# Relaxation by threading glide with unequal misfit arrays

On a (001) film with two equal orthogonal misfit arrays, mobile threading dislocations of density $\rho$ and glide speed $v$ relax the biaxial strain at the rate $\dot\delta=\rho\,b_{\rm eff}\,v/2$. Here $b_{\rm eff}$ is the in-plane component of the Burgers vector normal to the misfit line. The assumption examined is the equality of the two arrays.

## 1. Conventions and premises

**Axes.** $x_1\parallel[110]$, $x_2\parallel[\bar110]$, $x_3\parallel[001]$. The cube axes are $x,y,z$.

**Film.** Diamond structure, thickness $h$, misfit $f=(a_{\rm film}-a_{\rm sub})/a_{\rm sub}>0$, where the $a$ are the unstrained lattice constants.

**Signs.** Stress and elastic strain are counted positive in compression. With plastic relaxation $\delta_i$ along $x_i$, the mean elastic strain along that axis is $e_i=f-\delta_i$, for $i=1,2$.

**Families.** Family $i$ consists of the dislocations that relieve strain along $x_i$. Its misfit lines run along the other in-plane axis. It has $\rho_i$ mobile threads per unit film area. Each moves at speed $v_i$, measured along the misfit line.

Premises for the kinematics:

- **P1.** Strains are small and elasticity is linear. The substrate is thick and has no mean strain. The top surface is free of traction.
- **P2.** Each mobile thread spans the film and glides on a $\{111\}$ plane without changing shape. It trails a straight misfit segment in the interface. Its Burgers vector is of type $\tfrac12\langle101\rangle$, inclined to the interface, with length $b$.
- **P3.** Within one family, the four slip systems that relieve compression are equally populated.

The assumption under examination:

- **E.** The arrays are equal: $\rho_1=\rho_2$, $v_1=v_2$, and $\delta_1=\delta_2$ at the start.

## 2. Strain relieved by one thread

Take the slip system with Burgers vector along $[101]$ on the plane $(11\bar1)$. In the axes $x_1,x_2,x_3$ the Burgers vector and the unit normal are

$$\mathbf b=b\left(\tfrac12,\,-\tfrac12,\,\tfrac1{\sqrt2}\right),\qquad \mathbf n=\left(\sqrt{\tfrac23},\,0,\,-\tfrac1{\sqrt3}\right).$$

Since $n_2=0$, the plane meets the interface along $x_2$, and the system belongs to family 1. The Burgers vector makes an angle of 60° with the misfit line. Its in-plane component normal to the line is

$$b_{\rm eff}=b_1=b/2 .$$

The sine of the angle between glide plane and interface is $n_1$. A thread that advances by $d\ell$ therefore sweeps an area $dS=h\,d\ell/n_1$.

Slip by $\mathbf b$ over $dS$, in a film of area $A$, adds the mean plastic strain

$$d\varepsilon^{p}_{jk}=\frac{b_jn_k+b_kn_j}{2}\,\frac{dS}{Ah},$$

with the sense of slip chosen to relieve compression. The in-plane components are

$$d\varepsilon^p_{11}=b_{\rm eff}\frac{d\ell}{A},\qquad d\varepsilon^p_{22}=0,\qquad d\varepsilon^p_{12}=\frac{b_2}{2}\frac{d\ell}{A}.$$

The thickness has cancelled. The mirrors $x_1\to-x_1$ and $x_2\to-x_2$ generate the four slip systems of the family. Each mirror keeps $d\varepsilon^p_{11}$ and reverses $d\varepsilon^p_{12}$, so the shear cancels by P3.

In time $dt$ the $\rho_1A$ threads of family 1 advance by $v_1\,dt$ each. Family 2 follows by exchanging the axes. Hence

$$\dot\delta_i=b_{\rm eff}\,\rho_i v_i,\qquad i=1,2. \tag{1}$$

Assumption E has not been used so far.

## 3. Where equality enters

Define the mean relaxation, the strain anisotropy, the total density and the imbalance:

$$\delta=\frac{\delta_1+\delta_2}{2},\quad \Delta=\frac{\delta_1-\delta_2}{2},\quad \rho=\rho_1+\rho_2,\quad \eta=\frac{\rho_1-\rho_2}{\rho}.$$

Label the families so that $\eta\ge0$, and let both be present, so that $\eta<1$. The half sum and half difference of (1) are

$$\dot\delta=\frac{b_{\rm eff}}{2}(\rho_1v_1+\rho_2v_2),\qquad \dot\Delta=\frac{b_{\rm eff}}{2}(\rho_1v_1-\rho_2v_2). \tag{2}$$

Now impose E, with $v_1=v_2=v$. Then $\Delta$ stays zero and

$$\dot\delta=\tfrac12\,\rho\,b_{\rm eff}\,v. \tag{3}$$

E is used twice in this step:

1. It keeps $\Delta=0$, so that a single number describes the strain.
2. It lets a single speed be taken out of the sum $\rho_1v_1+\rho_2v_2$.

The factor $\tfrac12$ does not come from E. It is already in (2), because each thread relaxes one of the two directions that $\delta$ averages.

Without E, put $\rho_{1,2}=\rho(1\pm\eta)/2$ and $v=(v_1+v_2)/2$. The first equation of (2) becomes

$$\dot\delta=\tfrac12\,\rho\,b_{\rm eff}\,v\;R,\qquad R=1+\eta\,\frac{v_1-v_2}{v_1+v_2}. \tag{4}$$

The factor $R$ differs from 1 when densities and speeds are both unequal. Unequal densities produce an anisotropic stress, and that stress makes the speeds unequal. Finding $R$ thus requires the stress and a glide law.

## 4. Stress of the unequally relaxed film

The elastic strains are $e_{1,2}=(f-\delta)\mp\Delta$. Treat the two parts separately, with the cubic constants $C_{11},C_{12},C_{44}$.

**Equibiaxial part.** Here $e_{xx}=e_{yy}=f-\delta$. The free surface requires $\sigma_{zz}=0$, so $e_{zz}=-2(C_{12}/C_{11})(f-\delta)$. The in-plane stress is $M(f-\delta)$, with the biaxial modulus

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

**Anisotropic part.** Strains $-\Delta$ along $x_1$ and $+\Delta$ along $x_2$ are a pure shear $e_{xy}=-\Delta$ in the cube axes. The stress is $\sigma_{xy}=-2C_{44}\Delta$. Rotated back, it is $-2C_{44}\Delta$ along $x_1$ and $+2C_{44}\Delta$ along $x_2$.

The sum of the two parts is

$$\sigma_{1,2}=M\left[(f-\delta)\mp\kappa\Delta\right],\qquad \kappa=\frac{2C_{44}}{M}. \tag{5}$$

The ratio $\kappa$ measures how independently the two directions relax. From (5),

$$\frac{\partial\sigma_1}{\partial\delta_1}=-\frac M2(1+\kappa),\qquad \frac{\partial\sigma_1}{\partial\delta_2}=-\frac M2(1-\kappa).$$

At $\kappa=1$ neither family changes the stress that drives the other. For $\kappa<1$ each family also lowers that stress. In what follows $0<\kappa<1$, which holds for the film of Section 8.

## 5. Glide law and coupled equations

Premises for the dynamics, which replace E:

- **P4.** The densities $\rho_1$ and $\rho_2$ are constant in time. At $t=0$ the film is unrelaxed, $\delta_1=\delta_2=0$. Thickness and temperature are constant.
- **P5.** A thread responds to the mean film stress. Laying down misfit line costs a constant energy $E_d$ per unit length.
- **P6.** The glide speed is proportional to the net force on the thread, and both families move forward.

The fourfold screw axis of the diamond structure along $[001]$ carries one family into the other. With the alloy taken as random, both families therefore get the same $E_d$ and the same mobility. The imbalance resides in the thread populations.

An advance $d\ell$ raises $\delta_i$ by $b_{\rm eff}\,d\ell/A$. This releases the elastic energy $Ah\,\sigma_i\,d\delta_i=b_{\rm eff}h\,\sigma_i\,d\ell$ and costs $E_d\,d\ell$. The net force is

$$F_i=b_{\rm eff}h\,\sigma_i-E_d .$$

Define the mobility $\mu$ by $v_i=\mu F_i/(b_{\rm eff}h)$. Introduce the residual strain at which glide stops in a biaxial film, the corresponding relaxation, and the relaxation still to come:

$$\varepsilon_c=\frac{E_d}{Mb_{\rm eff}h},\qquad \delta_{\rm eq}=f-\varepsilon_c,\qquad u=\delta_{\rm eq}-\delta .$$

The film is taken to be above its critical thickness, $\delta_{\rm eq}>0$. With (5),

$$v_{1,2}=\mu M\,(u\mp\kappa\Delta),\qquad v=\mu Mu. \tag{6}$$

So the $v$ of (4) is the speed that threads would have in a biaxial film with the same $\delta$. The factor $R$ compares the two films at equal $\rho$ and equal mean relaxation. Inserting (6) in (4) gives

$$R=1-\eta\kappa w,\qquad w=\frac{\Delta}{u}. \tag{7}$$

Measure time in units of $\tau$:

$$s=\frac t\tau,\qquad \frac1\tau=\tfrac12\,\rho\,b_{\rm eff}\,\mu M .$$

With a prime for $d/ds$, equations (2) become

$$u'=-u+\eta\kappa\Delta,\qquad \Delta'=\eta u-\kappa\Delta, \tag{8}$$

with $u(0)=\delta_{\rm eq}$ and $\Delta(0)=0$. For $\eta=0$ the solution is $u=\delta_{\rm eq}e^{-s}$. Thus $\tau$ is the relaxation time of the film with equal arrays.

## 6. The first correction

Differentiate $w=\Delta/u$ and use (8):

$$w'=\eta+(1-\kappa)\,w-\eta\kappa\,w^2,\qquad w(0)=0. \tag{9}$$

**Sign.** At $w=0$ the slope is $w'=\eta$. For $\eta>0$, therefore, $w$ becomes positive and cannot return through zero. By (7), $R<1$ for $s>0$. The majority family has relieved more strain, $\Delta>0$, so by (5) its driving stress is the lower one. The more numerous threads become the slower ones, and (3) overestimates the rate.

**Order.** Equation (9) is unchanged under $\eta\to-\eta$, $w\to-w$, which is an exchange of labels. Hence $w$ is odd in $\eta$ and $R$ is even. The mean rate has no correction linear in $\eta$.

**Leading term.** Since $w$ is of order $\eta$, the last term of (9) is of order $\eta^3$. Put $w=\eta\,G(s)+O(\eta^3)$. Then $G'=1+(1-\kappa)G$ with $G(0)=0$, so

$$G(s)=\frac{e^{(1-\kappa)s}-1}{1-\kappa},\qquad R=1-\eta^2\kappa\,G(s)+O(\eta^4). \tag{10}$$

**In terms of the relaxation reached.** Define the relaxed fraction $X$, and the scaled time $s_0$ that equal arrays need to reach it:

$$X=\frac{\delta}{\delta_{\rm eq}},\qquad s_0=-\ln(1-X).$$

The first equation of (8) reads $u'=-Ru$, and $u=\delta_{\rm eq}e^{-s_0}$ by definition. Therefore $ds_0/ds=R$, and $s-s_0$ is of order $\eta^2$. Replacing $s$ by $s_0$ in (10) changes $R$ at order $\eta^4$. The corrected rate law is

$$\boxed{\;\dot\delta=\tfrac12\,\rho\,b_{\rm eff}\,v\left[1-\eta^2\kappa\,\frac{(1-X)^{-(1-\kappa)}-1}{1-\kappa}+O(\eta^4)\right]\;} \tag{11}$$

It holds under P1–P6, as an expansion in $\eta$ at fixed $X<1$.

Three consequences of (11):

- The fractional loss of rate, $1-R$, starts from zero and is $\eta^2\kappa X$ to first order in $X$. The anisotropy has to build up before it acts on the speeds.
- For $\kappa\to1$ the loss tends to $-\eta^2\ln(1-X)$. It survives without elastic coupling between the families, because each family exhausts its own driving stress.
- At given $X$ the loss is fixed by $\eta$ and $\kappa$. Mobility, total density, thickness and misfit enter through the scales $\tau$ and $\delta_{\rm eq}$ and drop out of $R$.

**Delay.** Integrate $ds=ds_0/R$, with $1/R=1+\eta^2\kappa G(s_0)+O(\eta^4)$. The equation for $G$ gives $\int_0^{s_0}G\,ds=[G(s_0)-s_0]/(1-\kappa)$. The time needed to reach $X$ exceeds the equal-array time $t_0=\tau s_0$ by the fraction

$$\frac{t-t_0}{t_0}=\eta^2\kappa\,\frac{G(s_0)-s_0}{(1-\kappa)\,s_0}+O(\eta^4). \tag{12}$$

## 7. Closed form and range

The system (8) is linear, so the remainder in (11) can be found by solving it. Write

$$\begin{pmatrix}u\\ \Delta\end{pmatrix}'=-\left(\frac{1+\kappa}{2}+B\right)\begin{pmatrix}u\\ \Delta\end{pmatrix},\qquad B=\begin{pmatrix}g&-\eta\kappa\\-\eta&-g\end{pmatrix},$$

and define

$$g=\frac{1-\kappa}{2},\qquad q=\sqrt{g^2+\kappa\eta^2}.$$

$B^2$ is $q^2$ times the unit matrix, so $e^{-Bs}=\cosh qs-(B/q)\sinh qs$. Applied to the initial state, this gives

$$u=\delta_{\rm eq}\,e^{-(1+\kappa)s/2}\left(\cosh qs-\frac gq\sinh qs\right), \tag{13}$$

$$\Delta=\delta_{\rm eq}\,e^{-(1+\kappa)s/2}\,\frac\eta q\,\sinh qs. \tag{14}$$

Since $q\ge g$, $u$ stays positive. Inserting the ratio of (14) to (13) in (7),

$$1-R=\frac{\kappa\eta^2\tanh qs}{q-g\tanh qs}. \tag{15}$$

As $\eta\to0$, $q\to g$. The identity $\tanh gs/[g(1-\tanh gs)]=G(s)$ then recovers (10).

**Largest anisotropy.** Setting $\Delta'=0$ in (14) gives a maximum at the scaled time $s_p$, where

$$\tanh qs_p=\frac{2q}{1+\kappa}. \tag{16}$$

By (2), the two families lay down line at equal rates at that moment. Afterwards the minority family lays down more.

**End of forward glide.** By (6), $v_2$ stays positive, while $v_1$ vanishes when $\kappa w=1$. With (13) and (14) this happens at the scaled time $s_*$, where

$$\tanh qs_*=\frac{q}{g+\kappa\eta}. \tag{17}$$

A finite root exists for $0<\eta<1$, because

$$(g+\kappa\eta)^2-q^2=\kappa\eta\,(1-\kappa)(1-\eta)>0 .$$

At $s_*$ the stress $\sigma_1$ has fallen to $M\varepsilon_c$, and family 2 is still lowering it. The forward motion required by P6 thus restricts the results to $s\le s_*$.

## 8. Size for SiGe on Si(001)

**Setting.** A film with 20 percent Ge and thickness 100 nm is annealed at 600 °C, that is, at $T$ = 873 K.

**Elastic constants.** The values for Si (Oses 2018) and Ge (Råsander 2015) are compiled values with no stated temperature. The model assumes that they interpolate linearly in composition and apply unchanged at the anneal temperature.

| | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) | $\kappa$ |
|---|---|---|---|---|
| Si | 165.64 | 63.94 | 79.51 | 0.882 |
| Ge | 129 | 48 | 67 | 0.948 |
| Model alloy | 158.3 | 60.8 | 77.0 | 0.893 |

The biaxial modulus of the model alloy is $M$ = 172 GPa.

**Assumed parameters.** The results below rest on these and belong to the model film.

- Misfit $f$ = 0.8 percent.
- Burgers vector length $b$ = 0.4 nm, so that $b_{\rm eff}$ = 0.2 nm.
- Line energy $E_d$ = 40 eV/nm.
- Mobile thread density $\rho$ = 10⁷ cm⁻².
- Mobility $\mu=\mu_0\exp(-E_a/k_BT)$, with $\mu_0$ = 0.001 m/(s Pa) and $E_a$ = 2 eV. Here $k_B$ is the Boltzmann constant.
- Imbalance $\eta$ = 0.2, which makes $\rho_1/\rho_2$ = 1.5.

**Equal arrays.** The residual strain is $\varepsilon_c$ = 0.186 percent, which leaves $\delta_{\rm eq}$ = 0.614 percent to relax. The initial glide speed is $\mu M\delta_{\rm eq}$ = 3030 nm/s. Equation (3) gives an initial rate of 3.03 × 10⁻⁵ s⁻¹, and the relaxation time is $\tau$ = 203 s.

**Unequal arrays.** For each $X$, the time $t$ is the root of (13) with $u=(1-X)\,\delta_{\rm eq}$. The loss $1-R$ is evaluated from the leading term (11) and from the closed form (15).

| $X$ | $t_0$ (s) | $t$ (s) | Loss from (11), percent | Loss from (15), percent |
|---|---|---|---|---|
| 0.25 | 58.4 | 58.7 | 1.04 | 1.05 |
| 0.5 | 140.6 | 142.5 | 2.57 | 2.59 |
| 0.75 | 281.3 | 288.9 | 5.34 | 5.36 |
| 0.9 | 467.2 | 489.3 | 9.33 | 9.12 |

Forward glide ends at $t_*=\tau s_*$ = 1280 s, where $X$ = 0.996. Every entry lies inside that range. Over the four entries, the largest difference between the two losses is 2.3 percent of the closed-form value.

At half relaxation the rate is lower than (3) by 2.6 percent. The time to get there is longer by 1.27 percent according to (12), and by 1.30 percent according to (13).

**Dependence on the imbalance.** At half relaxation (11) reduces to $1-R=K\eta^2$, with $K=\kappa\,G(\ln2)$ = 0.643. For three assumed imbalances, each within its range of forward glide:

| $\eta$ | Loss from (11), percent | Loss from (15), percent |
|---|---|---|
| 0.1 | 0.643 | 0.644 |
| 0.2 | 2.57 | 2.59 |
| 0.5 | 16.1 | 16.9 |

To order $\eta^2$, the loss at half relaxation stays below 1 percent for $\eta$ up to 0.12.

The loss $1-R$ starts from zero and grows as the film relaxes, as the curves against $X$ show for $\eta$ = 0.2 and 0.5 at fixed $\kappa$ = 0.893, all within the range of forward glide. For $\eta$ = 0.2 the leading term (11) stays close to the closed form (15) up to $X$ = 0.9. For $\eta$ = 0.5 it lies slightly below the closed form at half relaxation and overestimates the loss late in the relaxation.

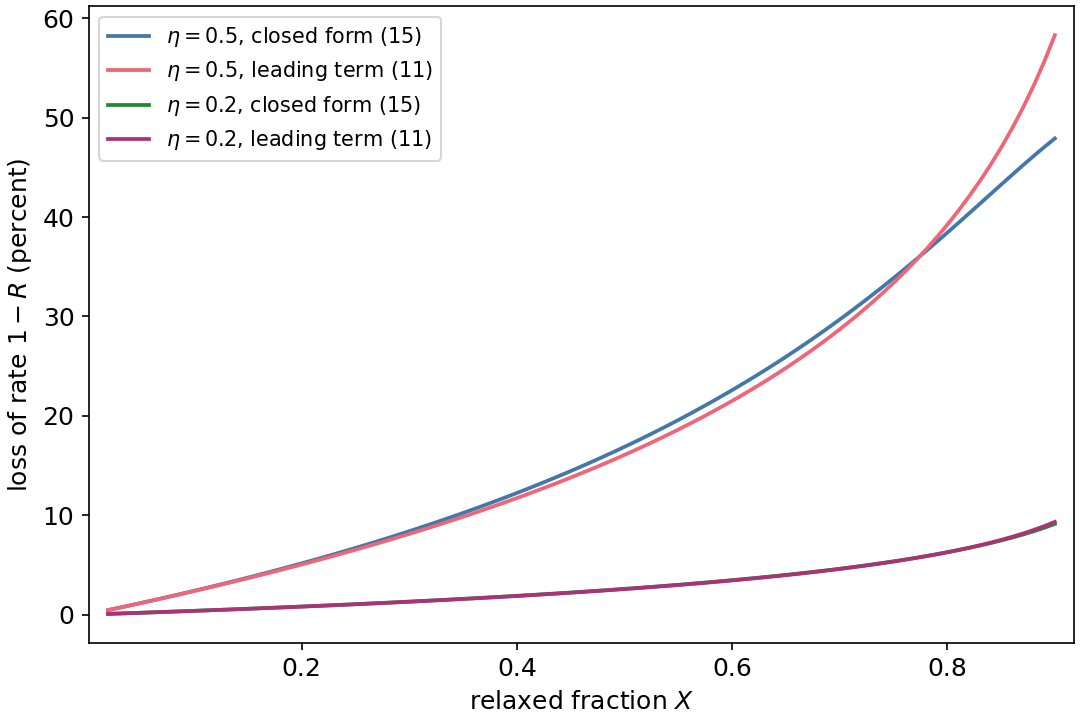

**Dependence on the other inputs.** With the elastic constants of pure Si, $K$ would be 0.637. With those of pure Ge it would be 0.669. The anneal temperature acts in this model through $\mu$: it rescales both time columns by a common factor and leaves the losses unchanged.

## 9. Strain read along a single axis

To first order in strain, the film's in-plane lattice spacing along $x_i$ exceeds that of the substrate by the fraction $f-e_i=\delta_i$. A diffraction measurement of the spacing along one $\langle110\rangle$ axis therefore gives $\delta\pm\Delta$.

From (1) and (6), the rates along the two axes are

$$\dot\delta_{1,2}=\tfrac12\,\rho\,b_{\rm eff}\,v\,(1\pm\eta)(1\mp\kappa w). \tag{18}$$

Each differs from (3) at first order in $\eta$, by the fraction $\pm\eta\,[1-\kappa G(s)]$. The mean of the two factors is $1-\eta\kappa w=R$, so averaging over both axes removes the first-order term. At $t=0$, (18) gives $\dot\Delta/\dot\delta=\eta$. The initial rates along the two axes thus determine the imbalance.

In the model film with $\eta$ = 0.2, equation (16) puts the largest anisotropy at $t$ = 218 s. There $\Delta$ = 0.0481 percent, and the stress difference is $\sigma_2-\sigma_1=4C_{44}\Delta$ = 148 MPa, against an initial stress $Mf$ = 1380 MPa.

At half relaxation, $\delta_1$ = 0.352 percent and $\delta_2$ = 0.263 percent. A reading along one axis then misses the mean relaxation by 14.5 percent of its value, while the mean rate departs from (3) by 2.59 percent.